\section*{Threefold torsional splitting from the Zinn-Justin condition and the Dunne--\"Unsal relation}

\subsection*{Model and conventions}

An ethane-like rotor is modelled by one torsion angle $\phi$, wave functions of period $2\pi$, and the Hamiltonian
\begin{equation}\label{H}
H=-F\frac{d^2}{d\phi^2}+\frac{V_3}{2}(1-\cos3\phi).
\end{equation}
The internal rotation constant $F$ and the barrier height $V_3$ are positive constants. Energies are expressed as wavenumbers, and a splitting $\Delta$ is quoted as the frequency $c\Delta$. The harmonic quantum $W$ and the coupling $g$ are
\begin{equation}\label{scale}
W=3\sqrt{FV_3},\quad g=\frac32\sqrt{\frac{F}{V_3}},\qquad\text{so that}\qquad V_3=\frac{W}{2g},\quad F=\frac{2gW}{9}.
\end{equation}
With $y=3\phi/2$ and primes for $d/dy$, an eigenfunction of energy $WE$ obeys
\begin{equation}
\psi''=Q\psi,\qquad Q=\lambda\sin^2y-\epsilon,\qquad \lambda=\frac1{g^2},\quad \epsilon=\frac{2E}{g}.
\end{equation}
Since $Q$ has period $\pi$, we choose $\psi(y+\pi)=e^{i\theta}\psi(y)$. A full turn adds $3\pi$ to $y$, so $\theta=2\pi\sigma/3$ with $\sigma=0,\pm1$. The states $\sigma=\pm1$ are complex conjugates and degenerate. We treat levels below the barrier, $0<u<1$ with $u=\epsilon/\lambda=2gE$, for which the turning points $\sin^2y=u$ are simple.

The WKB solutions are $P^{-1/2}e^{\pm S}$, where
\begin{equation}\label{ric}
S'=P,\qquad L=\ln P,\qquad P^2+\tfrac14L'^2-\tfrac12L''=Q.
\end{equation}
Iteration from $P=\sqrt Q$ at fixed $u$ gives $P$ as $1/g$ times a series in $g^2$. Its two periods are
\begin{equation}
B=\frac1{2\pi i}\oint_{\rm well}P\,dy,\qquad K=\frac12\oint_{\rm barrier}P\,dy.
\end{equation}
Each contour encircles the two turning points that bound the region named, and is oriented so that the leading term is positive. The series are read as lateral Borel sums, with $g$ approaching the positive axis from one side or the other; a sign $\eta=\pm1$ labels the two sums. We take as premises that these sums exist and can be re-expanded term by term for $g\to0$ at fixed $B$. The instanton function $A$ is defined by
\begin{equation}\label{Adef}
e^{-K}=\frac{\sqrt{2\pi}}{\Gamma(\frac12+B)}\Big(\frac8g\Big)^{B}e^{-A/2}.
\end{equation}
Subscripts $B$, $g$, $\epsilon$ and $\lambda$ denote partial derivatives.

\subsection*{Statements}

\textbf{1. Zinn-Justin condition.} The levels of Bloch angle $\theta$ satisfy
\begin{equation}\label{ZJ}
\frac{(8/g)^{-B}e^{A/2}}{\Gamma(\frac12-B)}+e^{i\eta\pi B}\,\frac{(8/g)^{B}e^{-A/2}}{\Gamma(\frac12+B)}=\frac{2\cos\theta}{\sqrt{2\pi}}.
\end{equation}

\textbf{2. Dunne--\"Unsal relation.} With $B$ and $g$ as independent variables,
\begin{equation}\label{DU}
\frac{\partial E}{\partial B}=-\frac g4\Big(2B+g\frac{\partial A}{\partial g}\Big),\qquad A=\frac4g+O(g).
\end{equation}
At $B=n+\frac12$ the function $E(B,g)$ is the Rayleigh--Schr\"odinger series of level $n$ in one well:
\begin{equation}\label{E}
\begin{split}
E={}&B-\frac{g}{16}(4B^2+1)-\frac{g^2}{64}(4B^3+3B)-\frac{g^3}{2^{11}}(80B^4+136B^2+9)\\
&-\frac{g^4}{2^{14}}\big[8B^3(66B^2+205)+405B\big]-\dots
\end{split}
\end{equation}
Perturbation theory therefore fixes every fluctuation correction to the instanton factor $e^{-2/g}$. The terms shown give
\begin{equation}\label{A}
\begin{split}
A={}&\frac4g+\frac{3g}{16}(4B^2+1)+\frac{g^2}{64}(20B^3+17B)\\
&+\frac{5g^3}{2^{12}}(176B^4+328B^2+27)+\dots
\end{split}
\end{equation}

\textbf{3. Observables.} To first order in $e^{-K}$, the splitting $\Delta_n=(-1)^nW(E_{n,1}-E_{n,0})$ between the components $\sigma=\pm1$ and $\sigma=0$ of level $n$ is
\begin{equation}\label{T}
\Delta_n=WT_n(g),\qquad T_n=\frac{3E_B}{\sqrt{2\pi}\,n!}\Big(\frac8g\Big)^{B}e^{-A/2}\quad\text{at }B=n+\tfrac12 .
\end{equation}
To the same order, the interval between the levels $n=1$ and $n=0$, each averaged over its three states, is
\begin{equation}\label{D}
\nu=WD(g),\qquad D=1-\frac g2-\frac{g^2}4-\frac{21g^3}{64}-\frac{19g^4}{32}-\dots
\end{equation}

\textbf{4. Inversion.} Let the series be cut after the terms shown. A pair $(\nu,\Delta_0)$ then determines at most one rotor with $0<g\le\frac14$, through
\begin{equation}\label{inv}
\frac{T_0(g)}{D(g)}=\frac{\Delta_0}{\nu},\qquad W=\frac{\nu}{D(g)},
\end{equation}
and \eqref{scale}. Define the logarithmic slopes
\begin{equation}\label{slopes}
\tau_n=\frac{d\ln T_n}{d\ln g}=\frac{2E_B}{g}+\frac{gE_{Bg}}{E_B},\qquad \mu=-\frac{d\ln D}{d\ln g},\qquad \kappa=\tau_0+\mu,
\end{equation}
with $B=n+\frac12$ in $\tau_n$. To first order, errors in the data change the parameters by
\begin{equation}\label{err}
\begin{aligned}
\delta\ln V_3&=(1+a)\,\delta\ln\nu-a\,\delta\ln\Delta_0, & a&=(1-\mu)/\kappa,\\
\delta\ln F&=(1-b)\,\delta\ln\nu+b\,\delta\ln\Delta_0, & b&=(1+\mu)/\kappa.
\end{aligned}
\end{equation}

\subsection*{Proof of the Zinn-Justin condition}

Let $w$ be the WKB phase accumulated from a turning point into the well, and $s$ the exponent accumulated from it into the barrier. With the amplitude factors omitted, the Voros connection formula for Borel-summed solutions at a simple turning point reads
\begin{equation}
e^{-s}\leftrightarrow2\cos\big(w-\tfrac\pi4\big),\qquad e^{s}\leftrightarrow e^{i\eta(w+\pi/4)}.
\end{equation}
The symmetry $y\to-y$ makes $\eta$ the same at both ends of a well. Write a solution as $\alpha_+e^s+\alpha_-e^{-s}$ in the barrier to the left of a well and as $\beta_+e^s+\beta_-e^{-s}$ in the barrier to its right. The phases measured from the two ends of the well add up to $\pi B$. Comparing the coefficients of $e^{\pm iw}$ inside the well gives $\beta=M_{\rm w}\alpha$. The exponents measured from the two ends of a barrier add up to $K$, so the coefficients on the left of the next well are $M_{\rm b}\beta$. The matrices are
\begin{equation}
M_{\rm w}=\begin{pmatrix}i\eta e^{i\eta\pi B}&2\cos\pi B\\ e^{i\eta\pi B}&-i\eta e^{i\eta\pi B}\end{pmatrix},\qquad
M_{\rm b}=\begin{pmatrix}0&e^{-K}\\ e^{K}&0\end{pmatrix}.
\end{equation}
The transfer matrix $M_{\rm b}M_{\rm w}$ has determinant one. It has the eigenvalue $e^{i\theta}$ when its trace is $2\cos\theta$:
\begin{equation}\label{trace}
2e^{K}\cos\pi B+e^{-K}e^{i\eta\pi B}=2\cos\theta .
\end{equation}
Inserting \eqref{Adef} and the reflection formula $\Gamma(\frac12+B)\Gamma(\frac12-B)=\pi/\cos\pi B$ gives \eqref{ZJ}.

\subsection*{Proof of the Dunne--\"Unsal relation}

\emph{The periods lie on an elliptic curve.} Put $z=\sin^2y$. Each term of $P\,dy$ is a rational function of $z$ times $dz/Y$ on the curve $Y^2=z(1-z)(z-u)$. Its poles lie at the branch points $z=u$ and $z=\infty$, and they have no residues because the differential is odd in $Y$. Crossing a well takes $z$ from $u$ to $0$ and back; crossing a barrier takes it from $u$ to $1$ and back. These two cycles intersect once, and their periods are $i\pi B$ and $K$. Riemann's bilinear relation, applied to the residue-free differentials $dS_\epsilon$ and $dS_\lambda$, gives
\begin{equation}\label{bil}
B_\epsilon K_\lambda-B_\lambda K_\epsilon=\pm2\sum\operatorname{Res}\,S_\epsilon\,dS_\lambda ,
\end{equation}
where the sign depends on the orientation of the cycles.

\emph{The turning point contributes nothing.} Choose the primitive $S_\epsilon$ odd in $Y$ near $z=u$. Then $v=S_\epsilon/P$ is single-valued around the turning point, and $L_\epsilon=v'+L'v$. Differentiating \eqref{ric} with respect to the parameters gives
\begin{align}
Q_\epsilon&=2Qv'+Q'v-\tfrac12v''',\label{v1}\\
vQ_\lambda&=2S_\epsilon P_\lambda+\tfrac12L_\epsilon L_\lambda'-\tfrac12(vL_\lambda')'.\label{v2}
\end{align}
In \eqref{v1} the left side is $-1$, and $v'''$ is one order higher in $g^2$ than the terms containing $Q$. A pole of order $k$ in a term of $v$ would leave in $2Qv'+Q'v$ a pole of order $k$ with the nonzero factor $1-2k$. By induction on the order in $g^2$, no term of $v$ has a pole.

The left side of \eqref{v2} is thus regular, and its last term is a derivative. The residue of $S_\epsilon\,dS_\lambda$ is therefore a multiple of that of $L_\epsilon\,dL_\lambda$. Order by order, the latter is a rational differential on the $z$ sphere that is regular everywhere except at $z=u$. By the residue theorem its residue there vanishes.

\emph{Infinity contributes its classical value.} For large $z$, equation \eqref{ric} gives $P^2=\lambda z-\epsilon+\frac14+O(1/z)$. In the local coordinate $t=z^{-1/2}$, up to factors $1+O(t^2)$ and a common sign,
\begin{equation}
dy=\frac{i\,dt}{t},\qquad S_\epsilon=-\frac{it}{2\sqrt\lambda},\qquad dS_\lambda=\frac{i\,dt}{2\sqrt\lambda\,t^2}.
\end{equation}
The residue is $1/(4\lambda)$. The sign in \eqref{bil} follows from the leading terms for $u\to0$, which are $B=\epsilon/(2\sqrt\lambda)$ and $K=2\sqrt\lambda$. Hence, to all orders,
\begin{equation}
B_\epsilon K_\lambda-B_\lambda K_\epsilon=\frac1{2\lambda}.
\end{equation}
Division by $B_\epsilon$ turns the left side into $\partial K/\partial\lambda$ at fixed $B$ and the right side into $\epsilon_B/(2\lambda)$. With $\lambda=1/g^2$ and $\epsilon=2E/g$ this is
\begin{equation}\label{Kg}
\Big(\frac{\partial K}{\partial g}\Big)_B=-\frac{2E_B}{g^2}.
\end{equation}
By \eqref{Adef}, $K_g=\frac12A_g+B/g$, and the differential relation in \eqref{DU} follows.

\emph{The perturbation series.} When $e^{-K}$ is dropped, \eqref{trace} becomes $\cos\pi B=0$, so $E(n+\frac12,g)$ is the perturbation series of level $n$. The well contour can be held fixed as $u\to0$, which makes $gB$ a power series in $u$ and $g^2$. On inversion, the coefficient of each power of $g$ in $E$ is a polynomial in $B$, and its values at half-integers determine it. With $y=\sqrt g\,x$,
\begin{equation}
\frac HW=-\frac12\frac{d^2}{dx^2}+\frac{x^2}2-\frac{gx^4}6+\frac{g^2x^6}{45}-\dots
\end{equation}
The oscillator average $\langle x^4\rangle=\frac38(4B^2+1)$ gives the term of order $g$ in \eqref{E}. At order $g^2$ the average of the sextic term gives $(4B^3+5B)/72$ and the second order of the quartic term gives $-(68B^3+67B)/576$; their sum is $-(4B^3+3B)/64$. The next two orders of the same recursion complete \eqref{E}. Integrating the differential relation term by term gives \eqref{A} plus a function $C(B)$ independent of $g$.

\emph{The integration constant vanishes.} Let $g\to0$ at a fixed $B$ that is not a half-integer. In a well the equation becomes Weber's, and the solution that decays to the right is the parabolic cylinder function $U(-B,\sqrt2x)$:
\begin{equation}
U\sim(\sqrt2x)^{B-1/2}e^{-x^2/2}\quad(x\to+\infty),\qquad
U\sim\frac{\sqrt{2\pi}\,e^{x^2/2}}{\Gamma(\frac12-B)(\sqrt2|x|)^{B+1/2}}\quad(x\to-\infty).
\end{equation}
In the barrier $0<y<\pi$ the decaying solution is, to leading order, $(\sin y)^{-1/2}\tan^B(y/2)\,e^{(\cos y)/g}$. Its limits at the two ends match $N_0U$ in the well at $y=0$ and $N_1U$ in the well at $y=\pi$, with
\begin{equation}
\frac{N_0}{N_1}=\frac{\sqrt{2\pi}}{\Gamma(\frac12-B)}\Big(\frac8g\Big)^{-B}e^{2/g}.
\end{equation}
This ratio is the large eigenvalue of the transfer matrix, whose leading form is $2e^K\cos\pi B$. By \eqref{Adef} that is the same expression with $A/2$ in place of $2/g$. Hence $C(B)=0$.

\subsection*{Proof of the formulas for the observables}

Put $B=n+\frac12+\zeta$ in \eqref{trace}, so that $\cos\pi B=-(-1)^n\sin\pi\zeta$. To first order in $e^{-K}$ we find $\zeta=-(-1)^ne^{-K}\cos\theta/\pi$, and
\begin{equation}
E_{n,\sigma}=E-\frac{(-1)^n}{\pi}E_B\,e^{-K}\cos\frac{2\pi\sigma}3,
\end{equation}
with the right side taken at $B=n+\frac12$. Since $K_B=\ln g+O(1)$, the omitted terms are of order $e^{-2K}\ln g$. The cosine is $1$ for $\sigma=0$ and $-\frac12$ for $\sigma=\pm1$. The difference gives $T_n=3E_Be^{-K}/(2\pi)$, which is \eqref{T}. The three cosines sum to zero, so the mean of each level is $E(n+\frac12,g)$. Then $D=E(\frac32,g)-E(\frac12,g)$, which is \eqref{D}.

\subsection*{Proof of the inversion and the error law}

The scale $W$ cancels from $\Delta_0/\nu$, which gives \eqref{inv}. Differentiating $T_n=3E_Be^{-K}/(2\pi)$ with \eqref{Kg} gives the form of $\tau_n$ in \eqref{slopes}. It holds for the cut series too, since \eqref{E} and \eqref{A} as printed satisfy \eqref{DU}.

All corrections in $D$ and in $E_B$ at $B=\frac12$ are negative. Both functions therefore decrease with $g$, and both are still positive at $g=\frac14$. On $0<g\le\frac14$ it follows that $\mu>0$ and that $\tau_0$ decreases, reaching $7.35$ at the end of the interval. Thus $\kappa=d\ln(T_0/D)/d\ln g$ is positive, and \eqref{inv} has at most one root there.

Varying \eqref{inv} gives
\begin{equation}\label{dg}
\delta\ln g=\frac{\delta\ln\Delta_0-\delta\ln\nu}{\kappa},\qquad \delta\ln W=\delta\ln\nu+\mu\,\delta\ln g .
\end{equation}
By \eqref{scale}, $\delta\ln V_3=\delta\ln W-\delta\ln g$ and $\delta\ln F=\delta\ln W+\delta\ln g$, and these are \eqref{err}. As $g\to0$, $\kappa$ behaves as $2/g$, so a relative error in the splitting reaches the parameters multiplied by about $g/2$.

Let the errors of $\nu$ and $\Delta_0$ be independent, with relative standard deviations $r_\nu$ and $r_0$. Averaging the squares and the product of the two lines of \eqref{err} gives the relative standard deviations $r_V$, $r_F$ and the correlation coefficient $\rho$:
\begin{equation}\label{var}
\begin{gathered}
r_V^2=(1+a)^2r_\nu^2+a^2r_0^2,\qquad r_F^2=(1-b)^2r_\nu^2+b^2r_0^2,\\
\rho\,r_Vr_F=(1+a)(1-b)\,r_\nu^2-ab\,r_0^2 .
\end{gathered}
\end{equation}

\subsection*{Inverse problem: barrier and rotation constant from torsional data}

The readings below are made up for the exercise and rounded as data are. They belong to a model rotor described by \eqref{H}, and their errors are independent. The problem is to find $V_3$ and $F$ from the first two readings and to test the model with the third.

\begin{center}
\begin{tabular}{lll}
Quantity & Reading & Standard deviation\\ \hline
interval $\nu$ & $278.3$ cm$^{-1}$ & $0.3$ cm$^{-1}$\\
splitting $c\Delta_0$ & $185$ MHz & $2$ MHz\\
splitting $c\Delta_1$ & $7.58$ GHz & $0.08$ GHz
\end{tabular}
\end{center}

\emph{Parameters.} The data give $\ln(\Delta_0/\nu)=-10.717$. The root of \eqref{inv} is $g=0.1552$, where $D=0.9148$ and $W=304.2$ cm$^{-1}$. The upper level has $u=0.43$ and lies below the barrier. The barrier periods, which set the expansion parameter $e^{-K}$, are $K=10.0$ for $n=0$ and $K=6.2$ for $n=1$.

The slopes are $\tau_0=12.30$, $\mu=0.104$ and $\kappa=12.41$, so $a=0.0723$ and $b=0.0890$. With $r_\nu=0.11$\,\% and $r_0=1.1$\,\%, equations \eqref{scale} and \eqref{var} give
\begin{equation}
V_3=(979.8\pm1.4)\ \mathrm{cm}^{-1},\qquad F=(10.496\pm0.014)\ \mathrm{cm}^{-1},
\end{equation}
with correlation $\rho=0.20$.

\emph{Test with the third reading.} These parameters predict $c\Delta_1=7.55$ GHz. From \eqref{T} and \eqref{dg},
\begin{equation}
\delta\ln\Delta_1=(1-\gamma)\,\delta\ln\nu+\gamma\,\delta\ln\Delta_0,\qquad \gamma=\frac{\tau_1+\mu}{\kappa}.
\end{equation}
Here $\tau_1=11.02$ and $\gamma=0.896$, so the prediction has a standard deviation of $0.07$ GHz. It differs from the reading by $0.32$ times the combined standard deviation of reading and prediction. The three readings are consistent with one rotor.

\emph{Weight of the fluctuation corrections.} Setting $E_B=1$ and $A=4/g$ in $T_0$, with $D$ unchanged, leads to $V_3=985.0$ cm$^{-1}$. This value is too high by $3.8$ standard deviations, so the corrections in $E_B$ and $A$, taken together, matter at the precision of these data.

\emph{Error from cutting the series.} In the basis $e^{im\phi}$ with $m=3j+\sigma$, the Hamiltonian \eqref{H} has diagonal elements $Fm^2+V_3/2$ and elements $-V_3/4$ between neighbouring $j$. Diagonalisation with $|j|\le12$ at the inferred parameters gives $\nu=278.24$ cm$^{-1}$ and $c\Delta_0=184.98$ MHz. Inserting the differences between the readings and these values in \eqref{err} corrects $V_3$ by $0.22$ cm$^{-1}$ and $F$ by $0.002$ cm$^{-1}$. Each correction is less than a third of the corresponding standard deviation.

The splittings from the cut series in \eqref{T} (curves) are compared with those from diagonalisation (points) as functions of $g$, each divided by the value $T_n^{(0)}$ that \eqref{T} takes with $E_B=1$ and $A=4/g$. The fluctuation corrections lower this ratio as $g$ grows, to 0.93 for $n=0$ and 0.74 for $n=1$ at the coupling $g=0.1552$ of the present rotor. The points follow the curves closely, except for $n=1$ at the largest couplings, where the expansion parameter $e^{-K}$ is greatest.

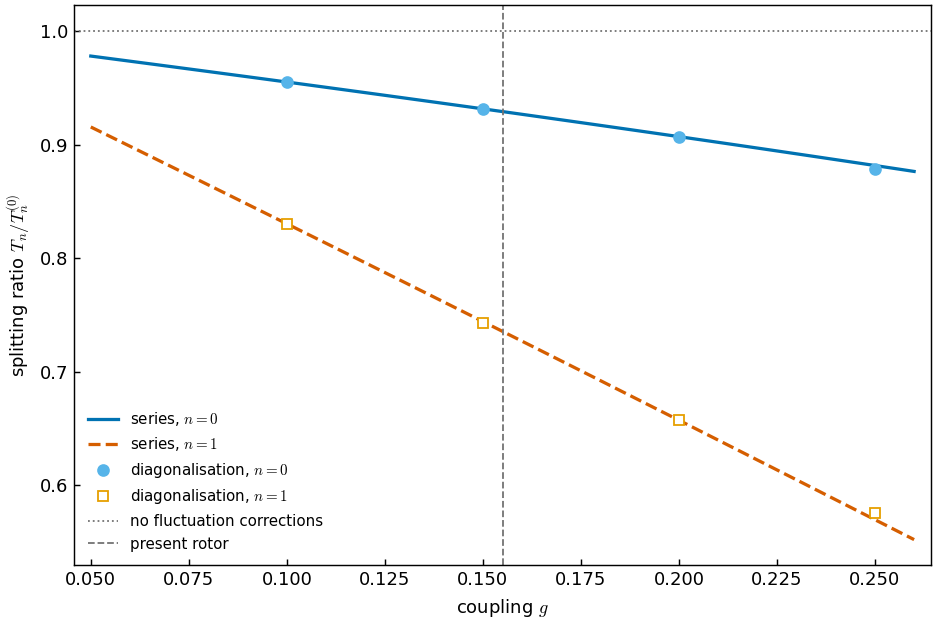

\emph{Inversion without the interval.} If the two splittings are used in place of $\nu$ and $\Delta_0$, their ratio fixes $g$, with $\delta\ln g=(\delta\ln\Delta_0-\delta\ln\Delta_1)/(\tau_0-\tau_1)$. The scale follows from $W=\Delta_0/T_0$, and
\begin{equation}
\delta\ln V_3=\frac{(\tau_0+1)\,\delta\ln\Delta_1-(\tau_1+1)\,\delta\ln\Delta_0}{\tau_0-\tau_1}.
\end{equation}
The factor $e^{-2/g}$ cancels from the ratio of the splittings but remains in $W$. Accordingly the denominator tends to $1$ as $g\to0$, while the coefficients in the numerator grow as $2/g$. For the present rotor the relative errors of $\Delta_1$ and $\Delta_0$ are multiplied by $10.4$ and $9.4$ in magnitude. The first-order standard deviation of $V_3$ is then $15$\,\%, against $0.14$\,\% from the interval and the ground-state splitting.